\section*{Velocity memory and diffusion in molten NaCl: limits and scaling}

\subsection*{Memory equation}
Take classical ions in an isotropic melt in canonical equilibrium. A tagged ion has mass $m$, velocity component $v=v_x$ with $v_T^2=\langle v^2\rangle=k_BT/m$, and feels the force $\mathbf F$. Let $L$ be the Liouville operator, $\dot A=LA$, and let $Q$ project orthogonally to $v$ in the scalar product $\langle AB\rangle$. Mori's identity reads
\begin{equation}
m\dot v=-m\int_0^tK(t-s)v(s)\,ds+f(t),\qquad K(t)=\frac{\langle f(t)f(0)\rangle}{mk_BT},
\end{equation}
with $f(t)=e^{QLt}F_x$. Since $\langle f(t)v(0)\rangle=0$, the correlation $C(t)=\langle v(t)v(0)\rangle/v_T^2$ and its Laplace transform $\tilde C(z)=\int_0^\infty e^{-zt}C\,dt$ obey
\begin{equation}
\dot C=-\int_0^tK(t-s)C(s)\,ds,\qquad \tilde C(z)=\frac{1}{z+\tilde K(z)}.
\end{equation}
For $0<\tilde K(0)<\infty$ the Green--Kubo relation gives $D=v_T^2\tilde C(0)=k_BT/[m\tilde K(0)]$.

Assume pair potentials $u_b$ with partners of species $b$ and density $n_b$, whose pair distributions $g_b$ vanish at contact. Integrating the Boltzmann average by parts gives the Einstein frequency $\Omega_0$:
\begin{equation}
\Omega_0^2=K(0)=\frac{\langle\mathbf F^2\rangle}{3mk_BT}=\frac{\kappa}{m},\qquad
\kappa=\frac13\sum_b n_b\int g_b\nabla^2u_b\,d^3r.
\end{equation}
Because $\nabla^2(1/r)=0$ for $r>0$, Coulomb forces enter $\kappa$ through $g_b$ alone.

\subsection*{Dimensional analysis}
Define the memory time $\tau=\tilde K(0)/\Omega_0^2$. For a given kernel shape, $C$ depends on $t/\tau$ and $\lambda=\Omega_0\tau$, and
\begin{equation}
D=\frac{v_T^2}{\Omega_0\lambda}=\frac{k_BT}{\kappa\tau}.
\end{equation}
Multiplying all masses by $\alpha$ stretches time by $\alpha^{1/2}$: $\kappa$ and $\lambda$ are unchanged, and $D\propto\alpha^{-1/2}$.

\subsection*{Short and long memory}
Assume $K=\Omega_0^2e^{-t/\tau}$. Then $\ddot C+\dot C/\tau+\Omega_0^2C=0$ with $C(0)=1$, $\dot C(0)=0$, so
\begin{equation}
C=\frac{z_+e^{z_-t}-z_-e^{z_+t}}{z_+-z_-},\qquad z_\pm=\frac{-1\pm\sqrt{1-4\lambda^2}}{2\tau}.
\end{equation}
The crossover from monotonic to oscillating decay lies at $\lambda=1/2$.

For $\lambda\ll1$ and $t\gg\tau$ the slow root dominates, with amplitude $1+\lambda^2+O(\lambda^4)$ and decay rate $\Omega_0^2\tau[1+\lambda^2+O(\lambda^4)]$.

For $\lambda>1/2$, with $\omega=\Omega_0\sqrt{1-1/(4\lambda^2)}$,
\begin{equation}
C=e^{-t/2\tau}\left(\cos\omega t+\frac{\sin\omega t}{2\omega\tau}\right).
\end{equation}
The first minimum, at $t=\pi/\omega$, is $C_{\min}=-e^{-\pi/(2\omega\tau)}$. For $\lambda\gg1$, $\omega\simeq\Omega_0[1-1/(8\lambda^2)]$ and $C_{\min}\simeq-1+\pi/(2\lambda)$.

\subsection*{Short and long times}
The mean square displacement is $6v_T^2\int_0^t(t-s)C(s)\,ds$. Using $C\simeq1-\Omega_0^2t^2/2$ at short times,
\begin{equation}
\langle\Delta\mathbf r^2\rangle\simeq
\begin{cases}
3v_T^2t^2\,(1-\Omega_0^2t^2/12), & t\to0,\\
6D\,(t-t_0), & t\to\infty,
\end{cases}
\end{equation}
where $t_0=-\tilde C'(0)/\tilde C(0)=\tau(\lambda^{-2}-1)$ changes sign at $\lambda=1$. The leading ballistic and diffusive terms cross at $t_\times=2\tau/\lambda^2$.

\subsection*{Numbers for a model melt}
Give each ion one shell of $N_c$ counter-ions at distance $d$, where the non-Coulomb potential is $u_0e^{-(r-d)/\rho}$; like ions interact as point charges. Then
\begin{equation}
\kappa=\frac{N_cu_0}{3\rho^2}\left(1-\frac{2\rho}{d}\right).
\end{equation}
For steep repulsion, $\rho\ll d$, $\kappa$ scales as $\rho^{-2}$ with relative correction $-2\rho/d$; positive $\kappa$ requires $\rho<d/2$.

At $T=1100$~K we assume $N_c=5$, $u_0=0.2$~eV, $\rho=0.3$~\AA, $\tau=40$~fs for both species, and $d=a/2$, with the crystal lattice constant $a=5.64$~\AA\ (compiled value, Wikipedia). The model gives $\kappa=46.7$~N/m and:

\begin{center}
\begin{tabular}{lcc}
 & Na$^+$ & Cl$^-$\\
\hline
$m$ (amu) & 22.99 & 35.45\\
$\Omega_0$ (ps$^{-1}$) & 35.0 & 28.2\\
$\lambda$ & 1.40 & 1.13\\
$C_{\min}$ & $-0.301$ & $-0.211$\\
$t_\times$ (fs) & 40.9 & 63.0\\
$t_0$ (fs) & $-19.6$ & $-8.50$
\end{tabular}
\end{center}

Both ions have $\lambda>1$, so $C$ oscillates and $t_0<0$. Monotonic decay would require $\tau\le14.3$~fs for Na$^+$ and $\tau\le17.7$~fs for Cl$^-$. Sharing $\kappa$ and $\tau$, the two model ions have the same $D=0.813$~\AA$^2$/ps despite their different masses.

The oscillating solution for $\lambda>1/2$ is plotted for both ions with $\kappa=46.7$~N/m and $\tau=40$~fs. The lighter Na$^+$ reverses its velocity earlier and more strongly, reaching $C_{\min}=-0.301$ at $t=96$~fs, against $-0.211$ at $124$~fs for Cl$^-$. With the memory time shortened to the crossover value $\tau=14.3$~fs at the same $\kappa$, the Na$^+$ correlation starts with the same curvature but decays without changing sign.

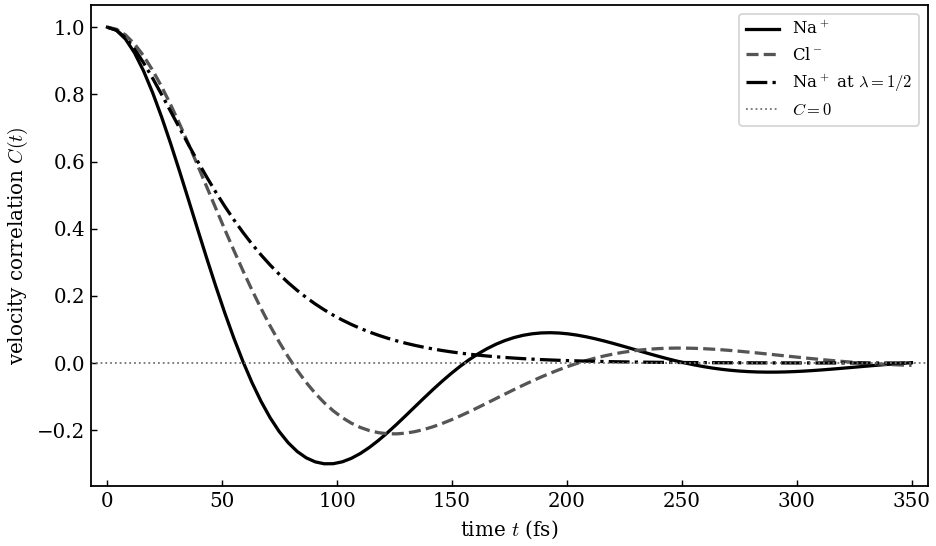

